# Optimum plasma time when ions etch the growing film

## Problem

A TiN film is grown by plasma-enhanced atomic layer deposition. In each cycle a saturating dose of a precursor that carries both titanium and nitrogen is followed by an Ar/H₂ plasma step of duration $t$, during which the substrate is biased. The growth per cycle $g(t)$ is the net thickness added in one cycle, and a negative value means a loss. All cycles are alike. The following premises define the model, and every numerical result below belongs to this model.

**Conversion.** Hydrogen radicals convert the adsorbed layer into film with a time constant $\tau$. The converted fraction $\theta$ obeys $d\theta/dt=(1-\theta)/\tau$ with $\theta(0)=0$, and a fully converted layer adds a thickness $g_0$. The assumed values are $g_0=$ 0.5 Å and $\tau=$ 3 s, both independent of the bias. The plasma brings no titanium to the surface.

**Ions.** The sputtering ions are Ar⁺, arriving with a constant assumed flux $\Gamma=$ 2 × 10¹⁵ cm⁻² s⁻¹. Hydrogen is taken to remove no film. The sheath is collisionless, the ions cross it in a time short compared with the bias period, and that period is short compared with $\tau$ and $t$. The impact energy $E$ follows the sheath voltage, a triangular wave, and sweeps between $E_1=$ 20 eV and $E_2=$ 50 eV. Equal energy intervals are swept in equal times, so the normalised energy distribution is

$$p(E)=\frac{1}{E_2-E_1},\qquad E_1\le E\le E_2 . \tag{1}$$

**Sputtering.** The yield $Y$ is the number of film atoms removed per incident ion, with Ti and N counted alike and removed in the proportion of the film. An ion at or below the threshold energy $E_{\rm th}$ removes nothing. Above the threshold the yield is taken to be

$$Y(E)=Y_0\left(\sqrt{E/E_{\rm th}}-1\right),\qquad E>E_{\rm th}, \tag{2}$$

with an assumed $Y_0=$ 0.2. The threshold is assumed to be 5 times the cohesive energy of TiN, which is 6.69 eV per atom (compiled value, listed in *Semi-Empirical Force-Field Model for the Ti1−xAlxN*, temperature not stated). This gives $E_{\rm th}=$ 33.45 eV. The film has an assumed density of $n=$ 10²³ atoms per cm³. Sputtered atoms do not return, the yield does not depend on $\theta$, sputtering does not alter the conversion, and the film is thick enough not to be etched through.

**Questions.**

(a) Find the etch rate $r$, the thickness removed per unit time.

(b) Find the plasma time $t^*$ that maximises $g$, the maximum $g^*$, and the condition under which the maximum exists.

(c) Decide whether $g(t)$ saturates, and find the range of $E_2$, at fixed $E_1$, in which there is an optimum plasma time.

**Notation.** Energies are measured in units of the threshold: $\varepsilon=E/E_{\rm th}$, so that $\varepsilon_1=$ 0.598 and $\varepsilon_2=$ 1.49. Angle brackets denote the average over all incident ions. The integrals are expressed through

$$\Phi(\varepsilon)=\int_1^{\varepsilon}\left(\sqrt{y}-1\right)dy=\frac23\varepsilon^{3/2}-\varepsilon+\frac13=\frac13\left(\sqrt{\varepsilon}-1\right)^2\left(2\sqrt{\varepsilon}+1\right). \tag{3}$$

Since $\Phi'(\varepsilon)=\sqrt\varepsilon-1$, the function falls for $\varepsilon<1$, vanishes at $\varepsilon=1$ and rises for $\varepsilon>1$. It is positive on both sides of the threshold.

## 1. A wrong attempt

**This attempt is wrong, and so are the rate, the time and the growth that it reaches.** Its quantities carry the subscript w.

The ions remove $\Gamma\langle Y\rangle$ atoms per unit area and time, and a unit volume of film holds $n$ atoms. The etch rate is therefore

$$r=\frac{\Gamma\langle Y\rangle}{n}. \tag{W1}$$

The mean ion energy, $(E_1+E_2)/2=$ 35 eV, lies above the threshold. The attempt takes this as licence to average Eq. (2) over the whole distribution:

$$\langle Y\rangle_{\rm w}=\frac{Y_0}{\varepsilon_2-\varepsilon_1}\int_{\varepsilon_1}^{\varepsilon_2}\left(\sqrt\varepsilon-1\right)d\varepsilon=Y_0\,\frac{\Phi(\varepsilon_2)-\Phi(\varepsilon_1)}{\varepsilon_2-\varepsilon_1}. \tag{W2}$$

With $\Phi(\varepsilon_2)=$ 0.0569 and $\Phi(\varepsilon_1)=$ 0.0436, this gives $\langle Y\rangle_{\rm w}=$ 0.00296 and $r_{\rm w}=$ 0.00592 Å/s.

The growth per cycle is the converted thickness less the etched thickness:

$$g_{\rm w}(t)=g_0\left(1-e^{-t/\tau}\right)-r_{\rm w}t. \tag{W3}$$

Setting the derivative to zero gives

$$t_{\rm w}=\tau\ln\frac{g_0}{r_{\rm w}\tau},\qquad g_{\rm w}(t_{\rm w})=g_0-r_{\rm w}\tau\left(1+\ln\frac{g_0}{r_{\rm w}\tau}\right). \tag{W4}$$

**Wrong answer:** a plasma time of 10.0 s and a maximum growth of 0.423 Å per cycle.

## 2. The symptom

The wrong answer has the right dimensions, its etch rate is positive, and its growth lies between zero and $g_0$. These checks therefore do not expose it. Three other checks do, and none of them needs the correct answer.

### A part of the ions removes more than all of them

One third of the ions arrive with energies above $E_3=E_2-(E_2-E_1)/3=$ 40 eV, which is above the threshold. The yield (2) rises with energy, so each of these ions has a yield of at least $Y(E_3)=$ 0.0187. The other two thirds cannot remove a negative number of atoms. Hence

$$\langle Y\rangle\ \ge\ \tfrac13\,Y(E_3). \tag{4}$$

This lower bound is 0.00624, which is 2.11 times the mean yield found in the attempt. The attempt thus assigns less sputtering to the whole flux than its most energetic third produces alone.

### A weak bias makes film out of nothing

The adsorbed layer is the sole source of titanium in the model, so the growth must obey $g\le g_0$ at every bias and time. Lower the upper energy to $E_2=$ 30 eV, which puts every ion below the threshold. The etch rate must then vanish.

In (W2), however, both limits now lie where $\Phi$ falls, so $\Phi(\varepsilon_2)<\Phi(\varepsilon_1)$. The attempt returns the negative rate $r_{\rm w}=$ −0.0548 Å/s. For a plasma step of 30 s, (W3) then gives 2.14 Å per cycle, or 4.29 times $g_0$, and this thickness increases without bound as $t$ increases. The formula has argon ions depositing TiN.

### Etching starts at the wrong energy

Etching must begin as soon as the fastest ions pass the threshold, at $E_2=E_{\rm th}$. To see where it begins in the attempt, put $u_1=\sqrt{\varepsilon_1}$, $u_2=\sqrt{\varepsilon_2}$ and $b=3-2u_1$. Equation (3) gives

$$\Phi(\varepsilon_2)-\Phi(\varepsilon_1)=\tfrac13\,(u_2-u_1)\left(2u_2^2-b\,u_2-b\,u_1\right).$$

For $u_1<1$ the constant $b$ is positive, and the quadratic factor has one positive root in $u_2$. The rate $r_{\rm w}$ changes sign from negative to positive at this root, where $E_2$ equals

$$E_0=E_{\rm th}\left(\frac{b+\sqrt{b^2+8bu_1}}{4}\right)^2. \tag{5}$$

The value is $E_0=$ 47.9 eV, which is 14.4 eV above the threshold that was put into the calculation.

## 3. The faulty line

The faulty line is **(W2)**. It applies the above-threshold yield (2) to ions below the threshold. The condition $E>E_{\rm th}$ concerns each ion separately, and a mean energy above the threshold does not ensure it. By Eq. (1) the fraction of ions below the threshold is

$$f=\frac{E_{\rm th}-E_1}{E_2-E_1}, \tag{6}$$

which is 44.8 % here. For these ions the right-hand side of Eq. (2) is negative: at $E_1$ it equals −0.0454, whereas the yield is zero. Line (W2) counts these negative values as atoms put back on the film.

The sign of the resulting error does not depend on the shape of the distribution. For any normalised $p(E)$, the correct and the faulty averages share the contribution from above the threshold, so their difference is

$$\langle Y\rangle-\langle Y\rangle_{\rm w}=Y_0\int_0^{E_{\rm th}}\left(1-\sqrt{E/E_{\rm th}}\right)p(E)\,dE\ \ge\ 0. \tag{7}$$

The faulty average is too small whenever a finite fraction of the flux lies below the threshold. For the distribution (1) the difference is $Y_0\Phi(\varepsilon_1)/(\varepsilon_2-\varepsilon_1)$. In the present setting this spurious term cancels 76.7 % of the sputtering.

Line (W1) is correct. Lines (W3) and (W4) have the correct form but inherit the wrong rate, and (W4) is used without its condition of validity.

## 4. The mended derivation

### (a) Etch rate

The yield for all energies is

$$Y(\varepsilon)=\begin{cases}0, & \varepsilon\le1,\\[2pt] Y_0\left(\sqrt\varepsilon-1\right), & \varepsilon>1.\end{cases} \tag{8}$$

For $\varepsilon_1<1<\varepsilon_2$, split the average at the threshold. The lower part contributes nothing to the integral. Its ions still count in the flux $\Gamma$, so the normalising width remains $\varepsilon_2-\varepsilon_1$:

$$\langle Y\rangle=\frac{Y_0}{\varepsilon_2-\varepsilon_1}\int_1^{\varepsilon_2}\left(\sqrt\varepsilon-1\right)d\varepsilon=\frac{Y_0\,\Phi(\varepsilon_2)}{\varepsilon_2-\varepsilon_1}. \tag{9}$$

Inserting this in (W1) and using Eq. (3) gives

$$r=\frac{\Gamma Y_0}{n}\,\frac{\left(\sqrt{\varepsilon_2}-1\right)^2\left(2\sqrt{\varepsilon_2}+1\right)}{3(\varepsilon_2-\varepsilon_1)},\qquad \varepsilon_1<1<\varepsilon_2. \tag{10}$$

For $\varepsilon_2\le1$ the rate is zero. For $\varepsilon_1\ge1$ no ion lies below the threshold, and in that case (W2) is valid.

**Answer (a):** $\langle Y\rangle=$ 0.0127 and $r=$ 0.0254 Å/s.

This result passes the three checks of Section 2. The mean yield exceeds the bound (4). The rate is not negative at any bias, so $g\le g_0$. The rate also rises continuously from zero as $E_2$ passes $E_{\rm th}$.

### (b) Optimum time and maximum growth

The conversion equation with $\theta(0)=0$ has the solution $\theta=1-e^{-t/\tau}$. The etch rate is constant during the plasma step, because neither the flux nor the yield depends on $\theta$. The net growth per cycle is therefore

$$g(t)=g_0\left(1-e^{-t/\tau}\right)-rt, \tag{11}$$

with the derivatives

$$g'(t)=\frac{g_0}{\tau}e^{-t/\tau}-r,\qquad g''(t)=-\frac{g_0}{\tau^2}e^{-t/\tau}<0. \tag{12}$$

The curve is strictly concave, so it has at most one stationary point, and such a point is its global maximum. Define

$$x=\frac{r\tau}{g_0},$$

the ratio of the etch rate to the initial conversion rate $g_0/\tau$. The initial slope is $g'(0)=(g_0/\tau)(1-x)$, and three cases follow.

- If $x=0$, the slope is positive at all times. The growth rises towards $g_0$ and has no maximum at finite $t$.
- If $x\ge1$, the slope is negative for all $t>0$. Since $g(0)=0$, every plasma step of finite length removes more than it adds.
- If $0<x<1$, the slope starts positive and tends to $-r$. It passes through zero once, where $e^{-t/\tau}=x$.

In the third case the converted fraction at the maximum is $1-x$. The converted thickness is then $g_0(1-x)=g_0-r\tau$, and subtracting the etched thickness $rt^*$ gives

$$\boxed{\,t^*=\tau\ln\frac{g_0}{r\tau},\qquad g^*=g_0-r\tau\left(1+\ln\frac{g_0}{r\tau}\right),\qquad 0<r\tau<g_0\,} \tag{13}$$

In reduced form, $g^*/g_0=1-x+x\ln x$. This expression tends to 1 as $x\to0$, vanishes at $x=1$, and has the derivative $\ln x<0$ in between. The maximum therefore lies between zero and $g_0$ and falls as the etch rate rises.

**Answer (b):** here $x=$ 0.152, so the condition in Eq. (13) is met. The optimum plasma time is $t^*=$ 5.65 s and the maximum growth is $g^*=$ 0.281 Å per cycle. At this time 84.8 % of the adsorbed layer has been converted.

### (c) Saturation and the range of bias

Saturation means that $g(t)$ tends to a constant at long times. By Eq. (12) the slope tends to $-r$, so **for any $r>0$ there is no true saturation**. The curve approaches the falling line $g_0-rt$. Its flat top, where $g''(t^*)=-r/\tau$, marks a balance between conversion and etching.

For $0<x<1$ the net growth returns to zero at a time $t_0>t^*$. With $z=t_0/\tau$, Eq. (11) gives $1-e^{-z}=xz$. The substitution $w=z-1/x$ turns this into $we^w=-e^{-1/x}/x$. The solution $w=-1/x$ corresponds to $z=0$, and the other real solution lies on the principal branch $W_0$ of the Lambert function:

$$t_0=\tau\left[\frac1x+W_0\!\left(-\frac{e^{-1/x}}{x}\right)\right]. \tag{14}$$

Here $t_0=$ 19.7 s. A longer plasma step thins the film in every cycle.

To find the range of bias, differentiate Eq. (9) at fixed $\varepsilon_1$:

$$\frac{d\langle Y\rangle}{d\varepsilon_2}=\frac{Y(\varepsilon_2)-\langle Y\rangle}{\varepsilon_2-\varepsilon_1}.$$

This is positive for $\varepsilon_2>1$, because the fastest ions have a higher yield than the average. By Eq. (10) the rate increases without bound with $\varepsilon_2$. There is thus a single upper energy $E_2=E_{\rm c}$ at which $r\tau=g_0$, and solving this condition numerically with Eq. (10) gives $E_{\rm c}=$ 118 eV.

**Answer (c):** for $E_2\le E_{\rm th}$ the growth saturates at $g_0$. For $E_{\rm th}<E_2<E_{\rm c}$, which includes the given bias, it passes through the maximum (13) and does not saturate. For $E_2\ge E_{\rm c}$ no plasma time gives net growth.

## 5. The size of the error

### At the given bias

Dividing Eq. (9) by (W2) gives the ratio of the correct rate to the wrong one:

$$\rho=\frac{r}{r_{\rm w}}=\frac{\Phi(\varepsilon_2)}{\Phi(\varepsilon_2)-\Phi(\varepsilon_1)}. \tag{15}$$

Here $\rho=$ 4.29. The rate enters the optimum time through a logarithm, so

$$t_{\rm w}-t^*=\tau\ln\rho. \tag{16}$$

As long as both optima exist, this shift is independent of $\Gamma$, $Y_0$, $n$ and $g_0$. It is fixed by $\tau$ and by the position of the threshold relative to the two limiting energies. The attempt overestimates the plasma time by 4.37 s, or 77.4 %.

A process run for the time $t_{\rm w}$ etches at the rate $r$, whatever rate was used to choose that time. Its growth follows from Eq. (11) with $e^{-t_{\rm w}/\tau}=r_{\rm w}\tau/g_0$:

$$g(t_{\rm w})=g_0-r_{\rm w}\tau-r\,t_{\rm w}. \tag{17}$$

The table compares the prediction of the attempt, the outcome of following it, and the correct optimum.

| Quantity | Wrong prediction | Outcome at the wrong time | Correct optimum |
|---|---|---|---|
| Etch rate (Å/s) | 0.00592 | 0.0254 | 0.0254 |
| Plasma time (s) | 10.0 | 10.0 | 5.65 |
| Growth per cycle (Å) | 0.423 | 0.228 | 0.281 |
| Thickness after 300 cycles (nm) | 12.7 | 6.84 | 8.42 |

The predicted maximum is 50.8 % above the correct maximum. The outcome falls short of the prediction by the etching that the attempt left out,

$$g_{\rm w}(t_{\rm w})-g(t_{\rm w})=(r-r_{\rm w})\,t_{\rm w}, \tag{18}$$

which is 0.195 Å per cycle, or 46.1 % of the predicted thickness.

The outcome also falls short of the correct optimum. Subtracting Eq. (17) from $g^*=g_0-r\tau-rt^*$ and using Eq. (16) gives

$$g^*-g(t_{\rm w})=r\tau\left(\ln\rho-1+\frac1\rho\right). \tag{19}$$

The bracket vanishes at $\rho=1$ and has the derivative $(\rho-1)/\rho^2$, so it is positive for $\rho>1$. The loss is 0.0525 Å per cycle, or 18.7 % of $g^*$. The longer plasma step therefore produces the thinner film.

Where on the true growth curve does a process timed by the wrong attempt end up? The plot shows the correct growth (11), the wrong growth (W3) and the converted thickness without etching against the plasma time, for ion energies from 20 to 50 eV, $g_0=$ 0.5 Å and $\tau=$ 3 s. The correct curve peaks at $t^*=$ 5.65 s and is already falling at $t_{\rm w}=$ 10.0 s, where the wrong curve has its maximum; it reaches zero at $t_0=$ 19.7 s, while the wrong curve is still close to its peak.

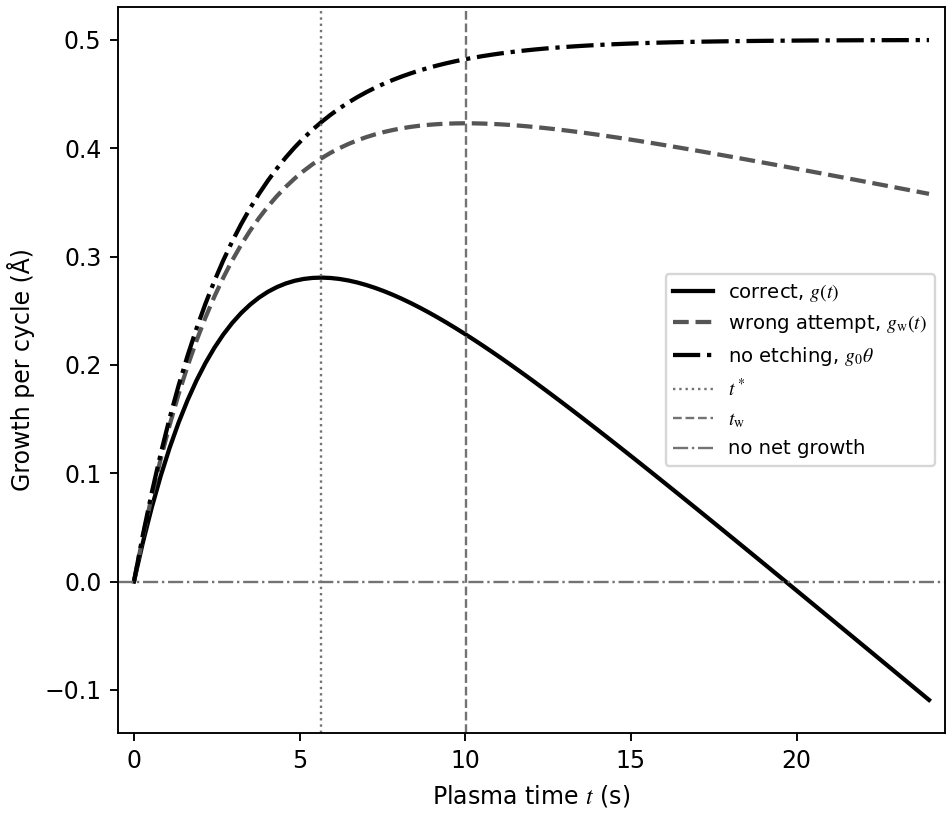

### At other biases

The next table keeps $E_1$ and all model parameters fixed and varies $E_2$. The entry "none" means that the corresponding growth curve has no maximum at finite time.

| $E_2$ (eV) | $r_{\rm w}$ (Å/s), wrong | $r$ (Å/s) | $t_{\rm w}$ (s), wrong | $t^*$ (s) |
|---|---|---|---|---|
| 30 | −0.0548 | 0 | none | none |
| 40 | −0.0230 | 0.00622 | none | 9.87 |
| 50 | 0.00592 | 0.0254 | 10.0 | 5.65 |
| 70 | 0.0576 | 0.0693 | 3.19 | 2.63 |
| 100 | 0.125 | 0.132 | 0.868 | 0.697 |

For $E_2\le E_{\rm th}$ the attempt predicts unbounded growth where the model saturates. For $E_{\rm th}<E_2\le E_0$ it has $r_{\rm w}\le0$ and misses an optimum that exists. For $E_0<E_2<E_{\rm c}$ it finds an optimum but places it too late by $\tau\ln\rho$. By Eq. (15), this shift diverges as $E_2$ approaches $E_0$ from above, and it decreases as $E_2$ rises, because $\Phi(\varepsilon_2)$ grows while the spurious term $\Phi(\varepsilon_1)$ stays fixed.